\section*{Space-charge ceiling on mobile ions in the middle of an oxide}

\textbf{Premises and notation.} An oxide of uniform permittivity $\varepsilon$ fills $-d/2<x<d/2$ between two laterally unbounded conducting plates, which stand for the gate and the silicon. It contains $N$ mobile ions per unit area, each of charge $+q$, and no other charge. The plates neither absorb nor release ions, and they carry the compensating charge. In parts (a) to (f) they are at the same electrostatic potential. The ions form an ideal gas in equilibrium at temperature $T$, and the potential energy of an ion is $q\psi(x)$, where $\psi$ is the mean electrostatic potential. The permittivity is taken to be independent of $T$. Units are SI, $q$ is the elementary charge and $k$ is Boltzmann's constant. The ion density is $n(x)$, with $n_0=n(0)$ at the midplane and $n_w=n(d/2)$ at a plate, and $\Delta V=\psi(0)-\psi(d/2)$. All results hold under these premises.

\subsection*{(a) Dimensional analysis}

\emph{Show that the shape of the profile is governed by one dimensionless parameter.}

\textbf{Solution.} Define $u=-q[\psi(x)-\psi(0)]/kT$. The Boltzmann distribution, Poisson's equation $\varepsilon\psi''=-qn$ and the conservation of ions give
\begin{equation}
n=n_0e^{u},\qquad u''=\ell n,\qquad \int_{-d/2}^{d/2}n\,dx=N,\qquad \ell=\frac{q^2}{\varepsilon kT}.
\label{eq:pb}
\end{equation}
The six quantities $n_0$, $N$, $d$, $q$, $\varepsilon$ and $kT$ involve three independent dimensions: length, energy and charge. Energy and charge cancel in the length $\ell$, so the three dimensionless groups may be taken as $n_0d^3$, $Nd^2$ and $\ell/d$. Dimensions therefore leave $n_0d^3$ as a function of two variables.

The form of \eqref{eq:pb} removes one of them, because the equations can be written in terms of the products $\ell n$ and $\ell N$. Introduce
\begin{equation}
\xi=\frac{2x}{d},\qquad \nu=\frac{n}{n_*},\qquad n_*=\frac{8}{\ell d^2},\qquad N_*=n_*d=\frac{8\varepsilon kT}{q^2d}.
\label{eq:scales}
\end{equation}
The problem becomes
\begin{equation}
\frac{d^2u}{d\xi^2}=2\nu,\qquad \nu=\nu(0)\,e^{u},\qquad \frac12\int_{-1}^{1}\nu\,d\xi=\Lambda\equiv\frac{N}{N_*}=\frac{q^2Nd}{8\varepsilon kT}.
\label{eq:scaled}
\end{equation}
Hence $n_0/n_*$ is a function of the single parameter $\Lambda$. If $n_0$ has a finite limit as $N\to\infty$, that limit is a pure number times $\varepsilon kT/(q^2d^2)$.

The parameter can be written as a ratio of lengths or of energies:
\begin{equation}
\Lambda=\frac{d^2}{8\lambda^2}=\frac{d}{2b}=\frac{qV_0}{4kT},\qquad
\lambda=\sqrt{\frac{d}{\ell N}},\quad b=\frac{4}{\ell N},\quad V_0=\frac{qNd}{2\varepsilon}.
\label{eq:lengths}
\end{equation}
Here $\lambda$ is the Debye length at the mean density $N/d$, and $b$ is the Gouy--Chapman length of a plate with charge $-qN/2$ per unit area. The meaning of the voltage $V_0$ follows in part (b).

\subsection*{(b) The profile and its ceiling}

\emph{Solve for $n(x)$ and show that $n_0$ is bounded however large $N$ is.}

\textbf{Solution.} Since $u''>0$ and $u$ has equal values at the plates, $u$ has a single interior minimum. The differential equation is unchanged by reflection about that point, so $u$ is even about it and rises with distance from it. Equal end values then place the minimum at $x=0$, and $u(0)=u'(0)=0$.

Multiplying $u''=\ell n_0e^u$ by $u'$ and integrating gives
\begin{equation}
u'^2=4\kappa^2\left(e^u-1\right),\qquad \kappa^2=\frac{\ell n_0}{2}=\frac{q^2n_0}{2\varepsilon kT}.
\label{eq:first}
\end{equation}
Separation of variables yields
\begin{equation}
2\kappa|x|=\int_0^u\frac{dw}{\sqrt{e^w-1}}=2\arctan\sqrt{e^u-1},
\label{eq:sep}
\end{equation}
so that $e^u=1+\tan^2\kappa x$ and
\begin{equation}
n(x)=n_0\sec^2\kappa x .
\label{eq:profile}
\end{equation}
Put $\theta=\kappa d/2$. Then $\nu=\theta^2\sec^2\theta\xi$, and the normalisation in \eqref{eq:scaled} becomes
\begin{equation}
\theta\tan\theta=\Lambda,\qquad n_0=n_*\theta^2 .
\label{eq:root}
\end{equation}
A finite ion content excludes the non-integrable poles of \eqref{eq:profile} from the oxide and its boundaries, which requires $\theta<\pi/2$. On $0<\theta<\pi/2$ the function $\theta\tan\theta$ rises monotonically from zero to infinity, so each $N$ gives one root. Therefore
\begin{equation}
n_0<n_{\max}=\frac{\pi^2}{4}\,n_*=\frac{2\pi^2\varepsilon kT}{q^2d^2},
\label{eq:ceiling}
\end{equation}
and $n_0$ increases towards $n_{\max}$ as $N\to\infty$.

With $\sec^2\theta=1+\Lambda^2/\theta^2$, the density at a plate and the potential drop are
\begin{equation}
n_w=n_*\left(\theta^2+\Lambda^2\right)=n_0+\frac{q^2N^2}{8\varepsilon kT},\qquad
\Delta V=\frac{kT}{q}\ln\left(1+\frac{\Lambda^2}{\theta^2}\right).
\label{eq:wall}
\end{equation}
The field is $E=-\psi'=(2kT\kappa/q)\tan\kappa x$. It points from the midplane towards the plates and reaches the magnitude $qN/2\varepsilon=V_0/d$ there. With the ions frozen in place, a voltage $V_0$ between the plates cancels the field at one of them, so $V_0$ is the magnitude of the flat-band shift of this distribution.

\subsection*{(c) The dilute regime, $\Lambda\ll1$}

\emph{Find the limiting profile and its leading corrections.}

\textbf{Solution.} For small $\theta$, equation \eqref{eq:root} reads $\Lambda=\theta^2+\theta^4/3+2\theta^6/15+\dots$. Insert $\theta^2=\Lambda+a_2\Lambda^2+a_3\Lambda^3+\dots$. The second order gives $a_2=-1/3$, and the third gives $a_3=2/9-2/15=4/45$. Since $n_*\Lambda=N/d$,
\begin{equation}
n_0=\frac{N}{d}\left[1-\frac{\Lambda}{3}+\frac{4\Lambda^2}{45}+O(\Lambda^3)\right].
\label{eq:small}
\end{equation}
Expanding $\nu=\theta^2+\theta^4\xi^2+\dots$ gives the profile
\begin{equation}
n(x)=\frac{N}{d}\left[1+\Lambda\left(\frac{4x^2}{d^2}-\frac13\right)+O(\Lambda^2)\right].
\end{equation}
The ions are spread uniformly at leading order. The first correction integrates to zero across the oxide: it lowers the midplane density by the fraction $\Lambda/3$ and raises the density at the plates by $2\Lambda/3$.

In \eqref{eq:wall}, $\Lambda^2/\theta^2=\Lambda+\Lambda^2/3+\dots$, and the logarithm equals $\Lambda-\Lambda^2/6+\dots$. Thus
\begin{equation}
\Delta V=\frac{qNd}{8\varepsilon}\left[1-\frac{\Lambda}{6}+O(\Lambda^2)\right].
\end{equation}
The leading term is independent of temperature, and the condition $\Lambda\ll1$ is equivalent to $q\Delta V\ll kT$.

\subsection*{(d) The saturated regime, $\Lambda\gg1$}

\emph{Find how the ceiling is approached and where the added ions go.}

\textbf{Solution.} Rewrite \eqref{eq:root} as $\theta=\pi/2-\arctan(\theta/\Lambda)$. Using $\arctan z=z-z^3/3+\dots$ and collecting the terms linear in $\theta$ gives
\begin{equation}
\theta=\frac{\pi}{2}\,\frac{\Lambda}{1+\Lambda}+\frac{\pi^3}{24\Lambda^3}+O(\Lambda^{-4}).
\end{equation}
It follows that
\begin{equation}
\frac{n_0}{n_{\max}}=\left(\frac{\Lambda}{1+\Lambda}\right)^2+O(\Lambda^{-3})
=1-\frac{2}{\Lambda}+\frac{3}{\Lambda^2}+O(\Lambda^{-3}).
\label{eq:large}
\end{equation}
The deficit below the ceiling thus falls as $1/N$. The inequalities $\arctan z<z$ and $\tan\theta>\theta$, together with $\Lambda/(1+\Lambda)=d/(d+2b)$, turn the two limiting forms into bounds valid for every $\Lambda>0$:
\begin{equation}
\frac{2\pi^2\varepsilon kT}{q^2(d+2b)^2}<n_0<\min\left(\frac{N}{d},\,n_{\max}\right).
\end{equation}

The quantities in \eqref{eq:wall} do not saturate:
\begin{equation}
n_w=\frac{q^2N^2}{8\varepsilon kT}\left[1+\frac{\pi^2}{4\Lambda^2}+O(\Lambda^{-3})\right],\qquad
\Delta V=\frac{2kT}{q}\left[\ln\frac{2\Lambda}{\pi}+\frac1\Lambda+O(\Lambda^{-2})\right].
\end{equation}
The density at the plates grows as $N^2$, while the Boltzmann factor $e^{-q\Delta V/kT}$ falls as $N^{-2}$. Their product is $n_0$, and this cancellation produces the ceiling.

To resolve the layer at a plate, let $s=d/2-x$, $\sigma=s/b$ and $\eta=\kappa b=\theta/\Lambda=\cot\theta$. The addition theorem gives $\cos\kappa x=\cos\theta\,[\cos\eta\sigma+\eta^{-1}\sin\eta\sigma]$. Expanding at fixed $\sigma$ for small $\eta$,
\begin{equation}
n=\frac{n_w}{(1+\sigma)^2}\left[1+\eta^2\,\frac{\sigma^2(3+\sigma)}{3(1+\sigma)}+O(\eta^4)\right].
\end{equation}
The leading term integrates over $s>0$ to $n_wb$, which tends to $N/2$. At leading order, therefore, the whole content lies in two layers whose width scale $b$ shrinks as $1/N$ and is independent of $d$.

The interior saturates at every point. Since $\theta^2\sec^2\theta\xi$ increases with $\theta$, the density obeys $n(x)<n_{\max}\sec^2(\pi x/d)$ for $|x|<d/2$. The content of the central half, $|x|<d/4$, is
\begin{equation}
N_{1/2}=N_*\,\theta\tan\frac{\theta}{2}<\frac{\pi}{2}N_*=\frac{4\pi\varepsilon kT}{q^2d}.
\label{eq:half}
\end{equation}

\subsection*{(e) Crossovers and scaling exponents}

\emph{Locate the crossover in each parameter and give the local power laws.}

\textbf{Solution.} Define the crossover as the point where the asymptotes $n_0=N/d$ and $n_0=n_{\max}$ meet. This gives
\begin{equation}
\Lambda_c=\frac{\pi^2}{4},\qquad\text{equivalently}\qquad d=\sqrt2\,\pi\lambda\quad\text{or}\quad V_0=\frac{\pi^2kT}{q}.
\label{eq:cross}
\end{equation}
The root of \eqref{eq:root} there is $\theta=1.14$, for which $n_0/n_{\max}=0.525$.

Differentiating \eqref{eq:root} gives $\theta\,d\Lambda/d\theta=\Lambda+\Lambda^2+\theta^2$. The logarithmic slope of $\theta^2$ is then
\begin{equation}
\gamma\equiv\frac{d\ln\theta^2}{d\ln\Lambda}=\frac{2\Lambda}{\Lambda+\Lambda^2+\theta^2}=\frac{2}{1+2\theta/\sin2\theta}.
\label{eq:gamma}
\end{equation}
Because $z/\sin z$ increases on $0<z<\pi$, the slope falls monotonically from 1 to 0. Its expansions are $\gamma=1-\Lambda/3+O(\Lambda^2)$ and $\gamma=2/\Lambda-2/\Lambda^2+O(\Lambda^{-3})$, and at the crossover $\gamma=0.501$.

Now use $n_0=n_*\theta^2$ with $n_*\propto\varepsilon T/d^2$ and $\Lambda\propto Nd/(\varepsilon T)$. Varying one parameter $p$ with the other three fixed gives the following exponents and crossover values $p_c$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$p$ & $\partial\ln n_0/\partial\ln p$ & $p_c$ & dilute side & $n_0$ for $p\ll p_c$ & $n_0$ for $p\gg p_c$\\
\hline
$N$ & $\gamma$ & $2\pi^2\varepsilon kT/(q^2d)$ & small $N$ & $\propto N$ & constant\\
$d$ & $\gamma-2$ & $2\pi^2\varepsilon kT/(q^2N)$ & small $d$ & $\propto d^{-1}$ & $\propto d^{-2}$\\
$T$ & $1-\gamma$ & $q^2Nd/(2\pi^2\varepsilon k)$ & large $T$ & $\propto T$ & constant\\
$\varepsilon$ & $1-\gamma$ & $q^2Nd/(2\pi^2kT)$ & large $\varepsilon$ & $\propto\varepsilon$ & constant\\
\hline
\end{tabular}
\end{center}

The leading corrections for all four parameters follow from \eqref{eq:small} and \eqref{eq:large}:
\begin{equation}
n_0\simeq\frac{N}{d}\left(1-\frac{q^2Nd}{24\,\varepsilon kT}\right)\quad(\Lambda\ll1),\qquad
n_0\simeq\frac{2\pi^2\varepsilon kT}{q^2d^2}\left(1-\frac{16\,\varepsilon kT}{q^2Nd}\right)\quad(\Lambda\gg1).
\end{equation}
Conversely, the content needed to reach a fraction $f$ of the ceiling follows by putting $\theta=\pi\sqrt f/2$ in \eqref{eq:root}:
\begin{equation}
N_f=N_*\,\frac{\pi\sqrt f}{2}\tan\frac{\pi\sqrt f}{2}.
\label{eq:fraction}
\end{equation}

\subsection*{(f) Sodium in a field oxide}

\emph{Evaluate the scales for singly charged sodium ions in a model field oxide of thickness $1\,\mu\mathrm{m}$ at $250\,^\circ\mathrm{C}$, with an assumed relative permittivity of $4$.}

\textbf{Solution.} The values below belong to this model oxide. At $T=523.15$ K the thermal voltage is $kT/q=45.1$ mV and $\ell=100$ nm. Equations \eqref{eq:scales} and \eqref{eq:ceiling} give
\begin{equation}
N_*=7.97 \times 10^{9}\ \mathrm{cm^{-2}},\qquad n_{\max}=1.97 \times 10^{14}\ \mathrm{cm^{-3}}.
\end{equation}
The crossover content is $N_c=n_{\max}d=1.97 \times 10^{10}\ \mathrm{cm^{-2}}$, which by \eqref{eq:cross} corresponds to $V_0=0.445$ V. By \eqref{eq:fraction}, the fraction $f=0.9$ of the ceiling requires $1.47 \times 10^{11}\ \mathrm{cm^{-2}}$, and $f=0.99$ requires $1.58 \times 10^{12}\ \mathrm{cm^{-2}}$.

For five assumed ion contents, the numerical root of \eqref{eq:root} with \eqref{eq:wall} and \eqref{eq:gamma} gives the following.

\begin{center}
\begin{tabular}{cccccc}
\hline
$N$ (cm$^{-2}$) & $\Lambda$ & $n_0$ (cm$^{-3}$) & $n_w$ (cm$^{-3}$) & $\Delta V$ (mV) & $\gamma$\\
\hline
$1 \times 10^{9}$ & $0.125$ & $9.60 \times 10^{12}$ & $1.08 \times 10^{13}$ & $5.54$ & $0.959$\\
$1 \times 10^{10}$ & $1.25$ & $6.92 \times 10^{13}$ & $1.95 \times 10^{14}$ & $46.6$ & $0.679$\\
$1 \times 10^{11}$ & $12.5$ & $1.69 \times 10^{14}$ & $1.27 \times 10^{16}$ & $195$ & $0.146$\\
$1 \times 10^{12}$ & $125$ & $1.94 \times 10^{14}$ & $1.25 \times 10^{18}$ & $396$ & $0.0158$\\
$1 \times 10^{13}$ & $1250$ & $1.96 \times 10^{14}$ & $1.25 \times 10^{20}$ & $603$ & $0.00159$\\
\hline
\end{tabular}
\end{center}

The crossover lies between the second and third rows. In the first row the series \eqref{eq:small} gives $n_0d/N=0.95959$, against $0.95955$ from the root. In the third row the form $[\Lambda/(1+\Lambda)]^2$ of \eqref{eq:large} gives $n_0/n_{\max}=0.8578$, against $0.8583$. From the fourth row to the fifth, a tenfold increase of content raises $n_0$ by $1.44$ per cent and multiplies $n_w$ by $100$.

For the fourth row the layers at the plates have $b=3.99$ nm. By \eqref{eq:half} the central half of the oxide holds $1.23 \times 10^{10}\ \mathrm{cm^{-2}}$, which is $1.23$ per cent of the ions, against a bound of $1.25 \times 10^{10}\ \mathrm{cm^{-2}}$. The distance from the crossover is the same in each parameter: $N/N_c=d/d_c=T_c/T=50.8$. At this content and temperature the oxide would have to be thinned to $d_c=19.7$ nm to reach the crossover, while cooling takes it further into saturation.

The exact midplane density is compared below with the two bounds of part (d), as a function of $N$ for the model oxide with $d=1\,\mu\mathrm{m}$, relative permittivity $4$ and $T=523.15$ K. It follows the upper bound $N/d$ at small content, reaches the fraction $0.525$ of the ceiling at $N_c$, and then merges with the lower bound $n_{\max}[\Lambda/(1+\Lambda)]^2$. At large content both level off at $n_{\max}=1.97 \times 10^{14}\ \mathrm{cm^{-3}}$, so further ions leave the midplane density almost unchanged.

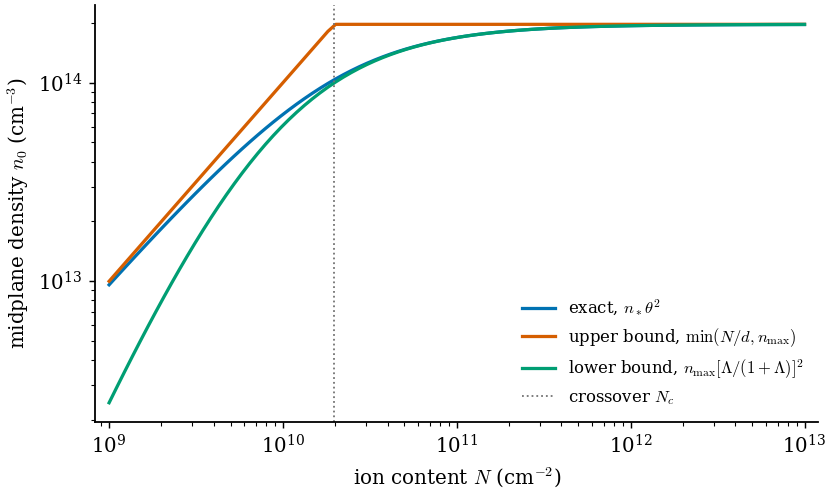

\subsection*{(g) Unequal plate potentials}

\emph{Decide whether a voltage between the plates can lift the equilibrium midplane density above the ceiling.}

\textbf{Solution.} Keep $n_0=n(0)$, $u(0)=0$ and the definition of $\kappa$ in \eqref{eq:first}, but allow a slope $u'(0)=g$. Orient the axis so that $g\ge0$. The first integral becomes $u'^2=g^2+4\kappa^2(e^u-1)$, and $u$ increases throughout $0<x\le d/2$ because $u''>0$. Dropping $g^2$ and extending the range of integration to infinity gives, with \eqref{eq:sep},
\begin{equation}
\frac d2=\int_0^{u(d/2)}\frac{dw}{\sqrt{g^2+4\kappa^2(e^w-1)}}
<\frac{1}{2\kappa}\int_0^\infty\frac{dw}{\sqrt{e^w-1}}=\frac{\pi}{2\kappa}.
\end{equation}
Hence $\kappa<\pi/d$ as before. The equilibrium midplane density obeys $n_0<2\pi^2\varepsilon kT/(q^2d^2)$ for every ion content and every voltage between the plates.